# Appendix: Inferring paste transfer and metal fraction from the largest printable solder bumps

## A.1 Premises and the forward model

Solder paste is printed through round apertures of diameter $D$ in a coated foil of thickness $t$, one aperture per pad, at pitch $p$. The model rests on the following premises.

1. The area ratio is the open area of the aperture divided by its wall area. A print is admissible if this ratio is at least the critical value $R$.
2. The paste deposit fills a fraction $e$ of the aperture volume, the transfer efficiency. This fraction is the same for all admissible prints.
3. Reflow turns a fraction $f$ of the deposit volume into solder metal. All of this metal gathers on the pad, without voids.
4. The gap needed between apertures limits the diameter to $D\le bp$, with $b$ independent of pitch.
5. The solder wets the whole of a flat round pad of diameter $cp$ and nothing outside it. Its free surface is a spherical cap, with gravity left out.

For a round aperture the area ratio is

$$\frac{\pi D^2/4}{\pi D t}=\frac{D}{4t}\ge R ,\qquad\text{so}\qquad t\le\frac{D}{4R}.$$

The solder volume $ef\,\pi D^2t/4$ grows with both $t$ and $D$. Its greatest value therefore lies at $D=bp$ and $t=bp/(4R)$:

$$V_{\max}=\frac{\pi e f b^3p^3}{16R}. \tag{1}$$

A cap of height $h$ on a base of radius $a$ belongs to a sphere of radius $(a^2+h^2)/(2h)$. At depth $z$ below the apex its cross-section has the area $\pi[z(a^2+h^2)/h-z^2]$. Integration from $0$ to $h$ gives the volume $\pi h(3a^2+h^2)/6$. With $a=cp/2$ and $h=\eta p$ this becomes

$$V=g\,p^3,\qquad g(\eta,c)=\frac{\pi}{24}\,\eta\,(3c^2+4\eta^2). \tag{2}$$

Equating (1) and (2) removes the pitch:

$$4\eta^3+3c^2\eta=K,\qquad K=\frac{3efb^3}{2R}. \tag{3}$$

The left side rises steadily with $\eta$, so there is one positive root. The substitution $\eta=c\sinh\theta$ turns the left side into $c^3\sinh3\theta$, and hence

$$\eta=c\,\sinh\!\left[\frac13\,\operatorname{arsinh}\frac{K}{c^3}\right]. \tag{4}$$

The height of the largest bump is thus proportional to pitch when $b$, $c$, $e$, $f$ and $R$ are held fixed.

## A.2 The data

The following values are made for the exercise and rounded as data are. The coated stencil has a critical area ratio of 0.5, at the pitch of 150 µm and at the two neighbouring pitches. The design ratios are $b=$ 0.6 and $c=$ 0.5. Each foil has the greatest admissible thickness. The deposit volume $V_{\mathrm d}$ is measured before reflow and the bump height $h$ after it.

| Pitch (µm) | Aperture (µm) | Foil (µm) | Deposit volume (µm³) | Bump height (µm) |
|---|---|---|---|---|
| 120 | 72 | 36 | 1.20 × 10⁵ | 30.9 |
| 150 | 90 | 45 | 2.24 × 10⁵ | 38.2 |
| 180 | 108 | 54 | 3.99 × 10⁵ | 46.3 |

The standard uncertainties, rounding included, are also given:

- Each deposit volume has an independent relative uncertainty $r=$ 3 %.
- Each height has an independent uncertainty $s=$ 0.4 µm.
- The aperture ratio $b$ has a relative uncertainty $u_b=$ 1 %, the thickness ratio $\tau=t/p$ has $u_\tau=$ 2 %, and the pad ratio $c$ has $u_c=$ 1 %. These three errors are independent of each other and of the readings, and each is common to all three pitches.

The unknowns are $e$ and $f$.

## A.3 Reducing the readings to two numbers

The model makes $V_{\mathrm d}/p^3$ a constant $\nu$ and $h/p$ a constant $\eta$. Since the volumes have equal relative errors, least squares is applied to their logarithms:

$$\ln\nu=\frac13\sum_{i=1}^{3}\ln\frac{V_{\mathrm d,i}}{p_i^3},\qquad u_\nu=\frac{r}{\sqrt3}. \tag{5}$$

Here and below, $u$ with an index denotes a relative standard uncertainty, to first order in the errors. The heights have equal absolute errors. Minimising $\sum_i(h_i-\eta p_i)^2$ gives

$$\eta=\frac{\sum_i p_ih_i}{\sum_i p_i^2},\qquad u_\eta=\frac{s}{\eta\sqrt{\sum_i p_i^2}}. \tag{6}$$

The results are $\nu=$ 0.06806 with $u_\nu=$ 1.73 %, and $\eta=$ 0.2565 with $u_\eta=$ 0.59 %.

Before the inversion, the two scaling laws are tested against the data. Define

$$\chi_V^2=\sum_i\frac{[\ln(V_{\mathrm d,i}/p_i^3)-\ln\nu]^2}{r^2},\qquad
\chi_h^2=\sum_i\frac{(h_i-\eta p_i)^2}{s^2}.$$

Each sum has three readings and one fitted constant, which leaves two degrees of freedom. For Gaussian errors in $\ln V_{\mathrm d}$ and in $h$, the probability of a value at least as large is $\exp(-\chi^2/2)$.

The data give $\chi_V^2=$ 1.18 with probability 0.55, and $\chi_h^2=$ 0.667 with probability 0.72. Both probabilities exceed a chosen rejection level of 0.05, so neither scaling law is rejected.

## A.4 The inversion

The deposit volume is $e$ times the aperture volume, or $\nu=\pi e b^2\tau/4$. The bump volume is $f$ times the deposit volume, or $g=f\nu$. Therefore

$$e=\frac{4\nu}{\pi b^2\tau}=\frac{16R\nu}{\pi b^3},\qquad
f=\frac{g(\eta,c)}{\nu}. \tag{7}$$

The second form of $e$ uses $\tau=b/(4R)$, the condition under which the foils were chosen. Insertion of the reduced data gives $e=$ 0.802 and $f=$ 0.500.

The two readings play different parts. The deposit volume fixes $e$ without any use of the height. The fraction $f$ is a ratio of two volumes on the same pad, so it contains neither the aperture diameter nor the foil thickness. Heights alone would determine the product

$$ef=\frac{4g}{\pi b^2\tau}, \tag{8}$$

but not its factors, because $e$ and $f$ enter (3) as a product.

## A.5 How the errors carry through

The logarithmic derivatives of $g$ are

$$G=\frac{\partial\ln g}{\partial\ln\eta}=\frac{3(c^2+4\eta^2)}{3c^2+4\eta^2},\qquad
H=\frac{\partial\ln g}{\partial\ln c}=\frac{6c^2}{3c^2+4\eta^2}. \tag{9}$$

Their sum is 3, as it must be for a volume that scales with the cube of length. Here $G=$ 1.52 and $H=$ 1.48. To first order, (7) yields

$$\frac{\delta e}{e}=\frac{\delta\nu}{\nu}-2\frac{\delta b}{b}-\frac{\delta\tau}{\tau},\qquad
\frac{\delta f}{f}=G\frac{\delta\eta}{\eta}+H\frac{\delta c}{c}-\frac{\delta\nu}{\nu}.$$

The five errors on the right are independent. Squaring and averaging gives

$$u_e^2=u_\nu^2+4u_b^2+u_\tau^2,\qquad
u_f^2=u_\nu^2+G^2u_\eta^2+H^2u_c^2, \tag{10}$$

and the product of the two lines gives the relative covariance $-u_\nu^2$. The correlation coefficient is

$$\rho=-\frac{u_\nu^2}{u_eu_f}. \tag{11}$$

It is negative because a deposit volume read too high raises $e$ and lowers $f$. In the product $ef$ this error cancels:

$$u_{ef}^2=u_e^2+u_f^2-2u_\nu^2=G^2u_\eta^2+H^2u_c^2+4u_b^2+u_\tau^2. \tag{12}$$

| Quantity | Value | Standard uncertainty | Relative (%) |
|---|---|---|---|
| $e$ | 0.802 | 0.027 | 3.3 |
| $f$ | 0.500 | 0.012 | 2.5 |
| $ef$ | 0.401 | 0.013 | 3.3 |

The correlation coefficient is −0.37. If it were ignored, the relative uncertainty of $ef$ would come out as 4.1 %, which is too large.

A second trap lies in the form $e=16R\nu/(\pi b^3)$. It suggests a contribution of $3u_b$ from the aperture. But the actual area ratio is $b/(4\tau)$, so an error in $b$ changes both $b^3$ and $R$:

$$3\frac{\delta b}{b}-\frac{\delta R}{R}=3\frac{\delta b}{b}-\left(\frac{\delta b}{b}-\frac{\delta\tau}{\tau}\right)=2\frac{\delta b}{b}+\frac{\delta\tau}{\tau}.$$

The stencil thus contributes $\sqrt{4u_b^2+u_\tau^2}=$ 2.83 %. Treating $b$ and $R$ as independent, with $u_R^2=u_b^2+u_\tau^2$, would give 3.74 %. The correct stencil term is also a floor for $u_e$: further deposit readings reduce $u_\nu$ but leave this term unchanged.

## A.6 What the inferred values predict

At 150 µm pitch, (1) gives a greatest solder volume of 1.15 × 10⁵ µm³. For the stencil that produced the data, its relative uncertainty is $\sqrt{G^2u_\eta^2+H^2u_c^2}=$ 1.7 %. The stencil errors cancel because (8) inserted in (1) returns $gp^3$.

Now let the pitch shrink to 100 µm, with the premises, the actual ratios $b$, $\tau$ and $c$, and the values of $e$ and $f$ unchanged. The expected height is $\eta p=$ 25.6 µm, with a standard uncertainty of 0.15 µm. This uncertainty comes from the height readings alone, since (6) contains no stencil or pad dimension.

The proportionality needs a pad that scales. If the pad diameter $d=cp$ is held fixed instead, (2) and (1) give $4h^3+3d^2h=Kp^3$. Differentiation of the logarithms yields

$$\left.\frac{d\ln h}{d\ln p}\right|_{d}=\frac{3}{G}. \tag{13}$$

For finite $c$ and $\eta$, (9) places $G$ between 1 and 3, so the height then falls faster than the pitch. At the fitted $\eta$ the local exponent is 1.97.

For the full step, the pad keeps its diameter of 75 µm while the pitch goes from 150 µm to 100 µm. The pad ratio in (4) rises to 0.750, and the height becomes 14.7 µm. The printed metal volume is the same as with the scaled pad; the difference in height comes from its spread over a wider base.

A pad that scales with the pitch, at $c=$ 0.5, is compared here with a pad of fixed diameter 75 µm through the height of the largest bump, with $b$, $\tau$, $e$ and $f$ held at the values above. The two curves cross at 150 µm pitch, where the pads are the same; at smaller pitches the fixed pad gives the lower bump, and at larger pitches the higher one. The measured heights, all from scaled pads, lie close to the straight line.

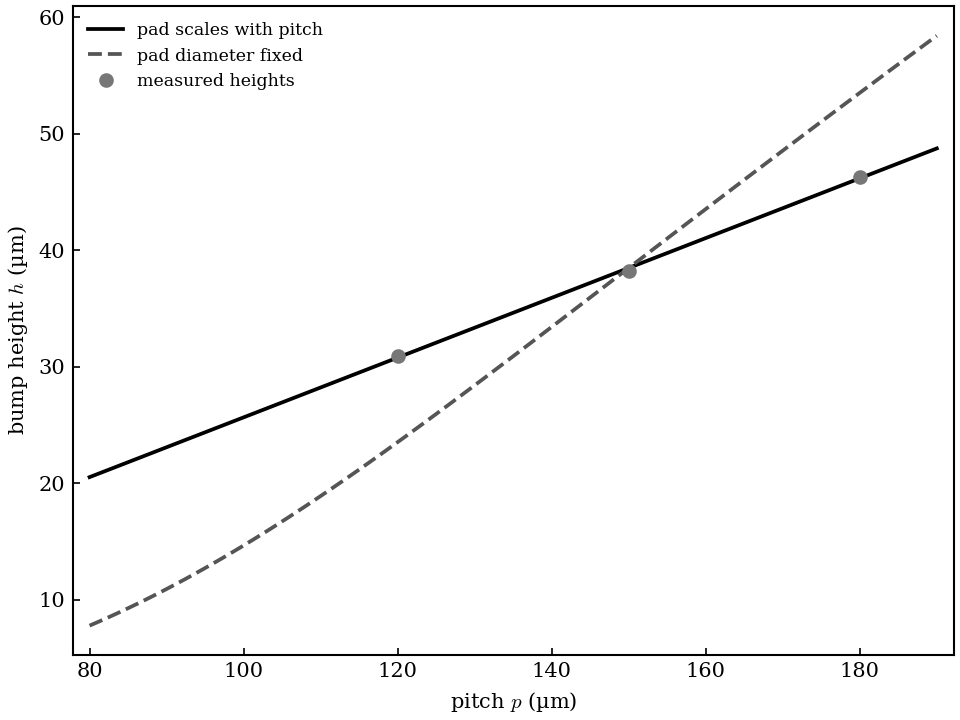

